\section*{How the magnetic pressure of nickel depends on a flat d band}

In Friedel's rectangular-band model, a saturated ferromagnet pushes its crystal outward with a pressure $P$ given by $PV=Wm^2/12$. Here $V$ is the volume per atom, $W$ the d-band width and $m$ the number of majority-spin minus minority-spin electrons per atom. The factor $1/12$ contains the assumption that the density of states is flat. If the density rises linearly toward the top of the band, at fixed width and number of states, the pressure falls to first order in the slope. For a model of fcc nickel with $m=0.6$ and an assumed tilt of $s=0.2$, defined below, the first correction is $-17.6\,\%$.

\subsection*{Premises and the flat-band result}

Each spin has five d states per atom. Let $E$ be the energy of a state and $\varepsilon_d$ the middle of the band, and use the scaled energy
\begin{equation}
x=\frac{E-\varepsilon_d}{W},\qquad -\tfrac12\le x\le\tfrac12 .
\end{equation}
The temperature is zero, so each spin fills its states from the bottom. Exchange adds the energy $-Im^2/4$ per atom, where $I$ is the Stoner parameter. The number $N_d$ of d electrons per atom and $I$ do not change with volume, and $W\propto V^{-5/3}$.

In the flat band there are $5\,dx$ states per spin in the interval $dx$. A spin with $N_\sigma$ electrons is filled up to $x=-\tfrac12+N_\sigma/5$, and its band energy relative to $\varepsilon_d$ is
\begin{equation}
W\int_{-1/2}^{-1/2+N_\sigma/5}5x\,dx
=W\left(-\frac{N_\sigma}{2}+\frac{N_\sigma^2}{10}\right).
\end{equation}
Put $N_\sigma=(N_d\pm m)/2$, add the two spins and subtract the energy at $m=0$. The band cost of the moment is $Wm^2/20$. With exchange included,
\begin{equation}
E_{\rm mag}=\frac{m^2}{4}\left(\frac W5-I\right).
\end{equation}
For $I>W/5$ this energy falls as $m$ grows. When $N_d>5$, the growth stops once the majority spin is full, at $m=10-N_d$. This saturated moment does not change with volume, so the magnetic pressure is $P=-(\partial E_{\rm mag}/\partial V)_m$. Since $V\,dW/dV=-5W/3$,
\begin{equation}
PV=\frac53\,\frac{Wm^2}{20}=\frac{Wm^2}{12}.
\end{equation}

\subsection*{Where flatness enters}

It helps to count holes from the top of the band, as one does for a valence band. Let $t=\tfrac12-x$ be the scaled depth below the top edge, and let $t(h)$ be the depth reached by $h$ holes in one spin. Removing electrons from the top $h$ states changes the band energy of that spin by
\begin{equation}
-W\int_0^h\left[\tfrac12-t(h')\right]dh'
=-\frac{Wh}{2}+W\int_0^h t(h')\,dh'.
\end{equation}

The saturated state has $m$ holes in the minority spin and none in the majority spin. The nonmagnetic state has $m/2$ holes in each. Both states have the same total number of holes, so the terms linear in $h$ cancel in the difference. The band cost of the moment is therefore $Wf$, with
\begin{equation}
f=\int_0^m t(h)\,dh-2\int_0^{m/2}t(h)\,dh .
\end{equation}
Suppose that the shape of the density of states, as a function of $x$, stays fixed when the volume changes. Then $f$ does not depend on $V$, and
\begin{equation}
PV=\frac53\,Wf .
\end{equation}

This separates the two ingredients of the result. The factor $5/3$ comes from the scaling of $W$. Flatness enters through $t(h)=h/5$, which gives $f=m^2/20$.

\subsection*{The first correction}

Now replace the $5\,dx$ states by $5g(x)\,dx$, with a linear tilt
\begin{equation}
g(x)=1+2sx,\qquad |s|<1 .
\end{equation}
The band still holds five states per spin. At its top edge the density is $1+s$ times the flat value. Integrating $g$ from the top edge down to depth $t$ gives the hole count:
\begin{equation}
(1+s)\,t-s\,t^2=u,\qquad u=\frac h5 .
\end{equation}

To first order in $s$, write $t=u+s\,t_1$. The terms proportional to $s$ give $t_1+u-u^2=0$, so
\begin{equation}
t=u-s\,u(1-u).
\end{equation}
Insert this into $f$, with $dh=5\,du$ and $a=m/5$:
\begin{align}
f&=\frac{5a^2}{4}-5s\left[\left(\frac{a^2}{2}-\frac{a^3}{3}\right)
-2\left(\frac{a^2}{8}-\frac{a^3}{24}\right)\right]\nonumber\\
&=\frac{m^2}{20}\left[1-s\left(1-\frac m5\right)\right].
\end{align}
The corrected pressure is
\begin{equation}
PV=\frac{Wm^2}{12}\left[1-s\left(1-\frac m5\right)\right]
\qquad\text{to first order in } s .
\end{equation}

The correction can be read directly from the density of states. In the flat nonmagnetic band, the Fermi level lies at depth $m/10$, that is, at $x_F=\tfrac12-m/10$. There the tilt changes the density by the fraction
\begin{equation}
g(x_F)-1=s\left(1-\frac m5\right).
\end{equation}
To first order, the pressure falls by the same fraction by which the density at the nonmagnetic Fermi level rises. With more states available there, moving holes from one spin to the other costs less band energy, and less of that cost can be recovered by expansion.

\subsection*{Does the moment stay saturated?}

The pressure formula needs the saturated state, so this must be checked for the tilted band. Take $0\le s<1$ and holes that stay in the upper half of the band. There $g\ge1$, hence $dt/dh=1/(5g)\le1/5$. At an intermediate moment $m'$, the minority spin has $m'$ more holes than the majority spin. Their depths $t_\downarrow$ and $t_\uparrow$ then differ by at most $m'/5$, and the energy $E_{\rm mag}$ of the tilted band obeys
\begin{equation}
\frac{dE_{\rm mag}}{dm'}
=\frac W2\,(t_\downarrow-t_\uparrow)-\frac{Im'}{2}
\le\frac{m'}{2}\left(\frac W5-I\right).
\end{equation}
The condition $I>W/5$ is thus still sufficient for saturation.

\subsection*{Size for the nickel model}

Take $m=0.6$, which means $N_d=9.4$ in the saturated model. The assumed parameters are $W=4$ eV, $I=1$ eV, $V=11$ \AA$^3$ and $s=0.2$. Here $W/5=0.80$ eV is below $I$, and the minority holes reach a depth of $t=0.102$, within the upper half of the band. The moment is therefore saturated.

To express the pressure as a strain, give the model the bulk modulus $B=187.6$ GPa, the 0 K value for fcc nickel compiled by Changle Li (2021). To first order in $P/B$, a free crystal expands by $\Delta V/V=P/B$ relative to its nonmagnetic equilibrium.

The last row of the table uses the full solution of the quadratic equation for $t$,
\begin{equation}
t=\frac{2u}{1+s+\sqrt{(1+s)^2-4su}},
\end{equation}
in the integrals for $f$.

\begin{center}
\begin{tabular}{lccc}
\hline
Density of states & $PV$ (meV) & $P$ (GPa) & $\Delta V/V$ (\%)\\
\hline
Flat & 120 & 1.75 & 0.932\\
Tilted, first order in $s$ & 98.9 & 1.44 & 0.768\\
Tilted, full solution & 102 & 1.48 & 0.790\\
\hline
\end{tabular}
\end{center}

The first correction lowers the pressure by 0.308 GPa, or 17.6\,\%. The full solution lowers it by 15.2\,\%, so the first-order term has the right sign and overstates the reduction by 2.4 percentage points. These pressures and strains belong to the model with its assumed width, volume and tilt. The fractional correction depends on $m$ and $s$ alone, because $W$, $V$ and $B$ cancel in the ratio.

The plot below shows the pressure divided by its flat-band value as a function of the tilt $s$, with the moment held at $m=0.6$. The two curves start with the same slope at $s=0$ and separate as the tilt grows. The full solution bends away above the first-order line, so the overstatement of the reduction increases with $s$.

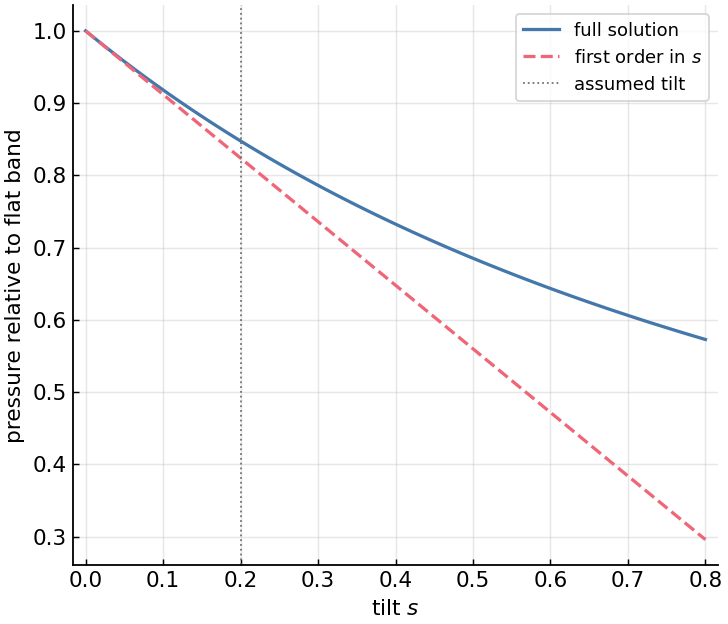

